Dear Clara,

The flat-wall capacitance that we use for your electrolyte, $C=2\varepsilon\Gamma$, assumes an electrode of infinite radius. If the electrode is a sphere of radius $R$, the same theory gives $C=\varepsilon(2\Gamma+1/R)$. Below I show where the radius drops out of the derivation, derive the extra term, and evaluate it for a 1 M salt in acetonitrile.

\textbf{Model and conventions.} The salt consists of hard spheres of diameter $d$ and charges $\pm e$, with number density $n$ of each kind. The permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ is the same everywhere, inside the electrode too, so there are no image forces. The electrode is a single hard sphere with charge $Q=4\pi R^2\sigma$ spread evenly over its surface $r=R$. Ion centres therefore stay beyond $L=R+d/2$. The potential is zero far away, $\psi_0$ is its value at $r=R$, and $C=\sigma/\psi_0$ is the capacitance per area of that surface. I use
\begin{equation}
\kappa^2=\frac{2ne^2}{\varepsilon k_BT},\qquad
\ell=\frac{e^2}{4\pi\varepsilon k_BT},\qquad
2\Gamma d=\sqrt{1+2\kappa d}-1 .
\end{equation}
The last relation is equivalent to $\kappa=2\Gamma(1+\Gamma d)$.

\textbf{The equation around a sphere.} Let $H(r)=[g_+(r)-g_-(r)]/2$, where $g_\pm$ are the ion densities around the electrode divided by $n$. The charge density is then $2neH(r)$. Subtracting the Ornstein--Zernike equations of the two ion species gives
\begin{equation}
H(r)=D(r)+2n\int H(r')\,c(|\mathbf r-\mathbf r'|)\,d^3r' .
\end{equation}
Here $D$ is half the difference of the two electrode--ion direct correlation functions, and $c=(c_{++}-c_{+-})/2$ belongs to the bulk salt. The mean spherical approximation (MSA) closes the equation with
\begin{equation}
H=0\ \ (r<L),\qquad D=-\frac{Qe}{4\pi\varepsilon k_BT\,r}\ \ (r>L),\qquad
c=-\frac{\ell}{r}\ \ (r>d).
\end{equation}

For radial functions the three-dimensional convolution reduces to one on a line. With $p(r)=rH(r)$, continued as an odd function to negative $r$,
\begin{equation}
r\int H(r')\,c(|\mathbf r-\mathbf r'|)\,d^3r'=\int_{-\infty}^{\infty}p(s)\,S(r-s)\,ds,
\qquad S(u)=2\pi\int_{|u|}^{\Lambda}t\,c(t)\,dt .
\end{equation}
The cutoff $\Lambda$, which is finally sent to infinity, adds a constant to $S$. Because $p$ is odd, that constant integrates to zero, and I drop it. Then $S(u)=2\pi\ell|u|$ for $|u|>d$.

Now take $r>L$ and fold the negative half of the line onto the positive half:
\begin{equation}
p(r)=-\frac{Qe}{4\pi\varepsilon k_BT}+2n\int_L^\infty p(s)\,[S(r-s)-S(r+s)]\,ds .
\end{equation}
In the second term $r+s>2L=2R+d>d$, so $S(r+s)=2\pi\ell(r+s)$. Letting $r\to\infty$ and requiring $p$ to decay gives electroneutrality,
\begin{equation}
Q=-8\pi ne\int_L^\infty s\,p(s)\,ds .
\end{equation}
I insert this for $Q$ and use $4\pi n\ell=\kappa^2/2$. The result is
\begin{equation}
p(r)=\int_L^\infty p(s)\left[2nS(r-s)-\frac{\kappa^2}{2}(r-s)\right]ds .
\end{equation}

The kernel depends on $r-s$ alone, and the radius survives merely as the starting point $L=R+d/2$. I take as a premise that the electrode charge determines the decaying solution uniquely. Then, with $x=r-R$ the distance from the surface,
\begin{equation}
H(r)=\frac{A\,f(r-R)}{r},
\end{equation}
where the function $f(x)$ does not depend on $R$ and starts at $x=d/2$.

\textbf{Where the flat wall enters.} Write $r=R+x$ in the last equation. For $R\to\infty$ at fixed $x$, the factor $1/r$ becomes the constant $1/R$, and $f(x)$ itself is the flat-wall profile. The assumption thus replaces $1/(R+x)$ by $1/R$ in the profile, and it likewise gives every shell of the ion cloud the area of the electrode. The correlations between the ions, which sit in $f$, are untouched by it.

\textbf{The correction.} Define the mean distance of the profile from the surface,
\begin{equation}
\delta=\frac{\int x f\,dx}{\int f\,dx},\qquad m=\int f\,dx .
\end{equation}
Electroneutrality becomes $Q=-8\pi neA\,m\,(R+\delta)$. The potential at $r=R$ is the sum of the electrode's own potential and that of all charged shells outside it:
\begin{equation}
\psi_0=\frac{Q}{4\pi\varepsilon R}+\frac{2ne}{\varepsilon}\int_L^\infty rH(r)\,dr
=\frac{Q}{4\pi\varepsilon}\left(\frac1R-\frac1{R+\delta}\right).
\end{equation}
This is the potential of a spherical capacitor with gap $\delta$. With $Q=4\pi R^2\sigma$,
\begin{equation}
\psi_0=\frac{\sigma}{\varepsilon}\,\frac{\delta}{1+\delta/R},\qquad
C=\varepsilon\left(\frac1\delta+\frac1R\right).
\end{equation}

The length $\delta$ is still needed. Since $f$ is the same for all radii, I may choose the most convenient sphere: one of the ions, with $R=d/2$ and $Q=e$. Then $D$ coincides with $c$, and $H$ vanishes for $r<d$. The Ornstein--Zernike equation at $r=0$ therefore contains the Coulomb part of $c$ under its integral, and reads
\begin{equation}
0=c(0)-2n\ell\int\frac{H(r)}{r}\,d^3r=c(0)+\frac{\ell}{\delta+d/2} .
\end{equation}
The second step uses electroneutrality with $R=d/2$. The Waisman--Lebowitz solution of the MSA for this bulk salt is
\begin{equation}
c(r)=-\ell\,(2b-b^2r)\quad(r<d),\qquad b=\frac{\Gamma}{1+\Gamma d} .
\end{equation}
Hence $\delta+d/2=1/(2b)=1/(2\Gamma)+d/2$, and
\begin{equation}
\delta=\frac1{2\Gamma},\qquad
C=2\varepsilon\Gamma+\frac{\varepsilon}{R},\qquad
\frac{C-C_{\rm flat}}{C_{\rm flat}}=\frac{1}{2\Gamma R} .
\end{equation}
For $R\to\infty$ this is the flat-wall result $C_{\rm flat}=2\varepsilon\Gamma$. Within the premises above, the first correction to $C$ is also the last: no terms in $1/R^2$ or higher follow. The potential at fixed $\sigma$ does have such terms, because it contains $1/(1+\delta/R)$.

\textbf{Comparison with Gouy--Chapman--Stern.} In the linear form of that theory the ions are points that are kept a distance $d/2$ from the surface. Then $c=-\ell/r$ at all distances, and the line equation reduces to
\begin{equation}
p(r)=\kappa^2\int_r^\infty(s-r)\,p(s)\,ds ,
\end{equation}
which $p\propto e^{-\kappa r}$ solves. The mean distance is now $\delta_{\rm G}=1/\kappa+d/2$, and the capacitor formula holds with $\delta_{\rm G}$ in place of $\delta$. Both theories therefore predict the same increment $\varepsilon/R$. They differ in the flat part, since
\begin{equation}
\delta_{\rm G}-\delta=\frac{1+\kappa d-\sqrt{1+2\kappa d}}{2\kappa}>0 .
\end{equation}
The MSA capacitance is the larger one at any finite $\kappa d$, and its relative curvature correction is the smaller one. The two lengths merge as $\kappa d\to0$.

\textbf{Your electrolyte.} I take 1 M of fully dissociated salt, $\varepsilon_r=36$ and $T=298$ K. The ion diameter is an assumed model parameter, $d=0.6$ nm, and so are the electrode radii in the table. The numbers are thus those of the model. They are
\begin{equation}
\kappa=4.86\ \mathrm{nm^{-1}},\qquad
\delta=\frac1{2\Gamma}=0.372\ \mathrm{nm},\qquad
C_{\rm flat}=0.857\ \mathrm{F\,m^{-2}} .
\end{equation}

\begin{center}
\begin{tabular}{ccc}
$R$ (nm) & $C$ (F\,m$^{-2}$) & correction $1/(2\Gamma R)$ (\%)\\
\hline
2 & 1.02 & 18.6\\
5 & 0.921 & 7.44\\
20 & 0.873 & 1.86
\end{tabular}
\end{center}

For the sphere of 5 nm the correction is 7.44\%. Linear Gouy--Chapman--Stern theory, with $\delta_{\rm G}=0.506$ nm, would put it at 10.1\%.

How does the capacitance of a sphere approach that of a flat wall as the radius grows? The figure shows $C$ against $R$ in the MSA and in linear Gouy--Chapman--Stern theory, for 1 M salt with $\varepsilon_r=36$, $T=298$ K and $d=0.6$ nm; the horizontal lines are the flat-wall values. Each curve lies above its own line by the same $\varepsilon/R$, so the vertical distance between the two theories is the same at every radius.

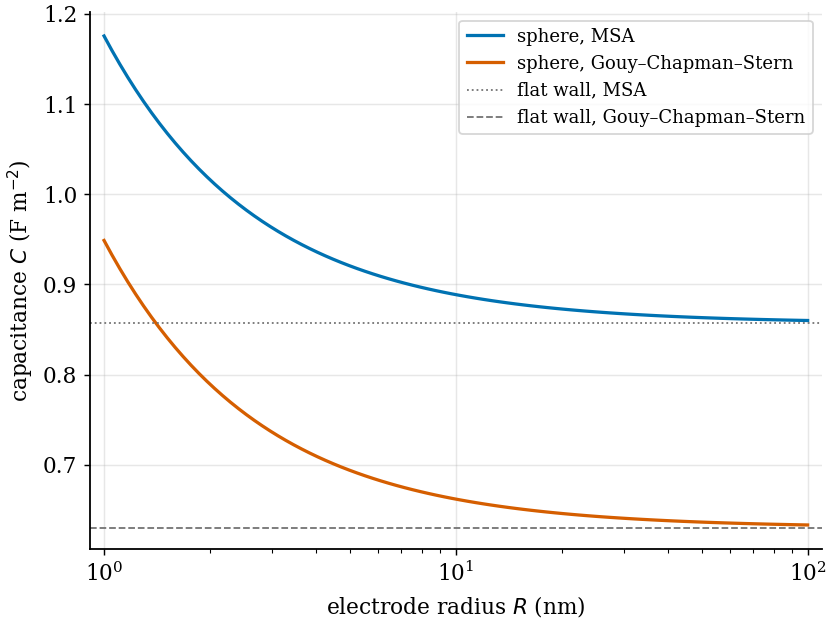

The assumed diameter enters through $\delta=(1+\sqrt{1+2\kappa d})/(2\kappa)$, which grows with $d$. If I assume $d=0.4$ nm instead, the correction for the same sphere is 6.61\%; for an assumed $d=0.8$ nm it is 8.16\%.

Two consequences bear on how you read your data. First, suppose that you can resolve a relative change of 5\% in $C$. The model then distinguishes a sphere from a flat wall if
\begin{equation}
R<\frac{\delta}{0.050}=7.44\ \mathrm{nm} .
\end{equation}

Second, suppose that you measure on a sphere but extract the salt concentration with the flat-wall formula, keeping $d$, $T$ and $\varepsilon_r$ fixed. The fit then returns an apparent screening parameter
\begin{equation}
\Gamma'=\Gamma+\frac1{2R},\qquad \kappa'=2\Gamma'(1+\Gamma'd),
\end{equation}
and, because the concentration is proportional to $\kappa^2$, it overestimates the concentration by the factor $(\kappa'/\kappa)^2$. For $R=5$ nm and $d=0.6$ nm this factor is 1.23. Subtracting $\varepsilon/R$ from the measured capacitance before the fit removes this error within the model.

Best wishes,\\
Martin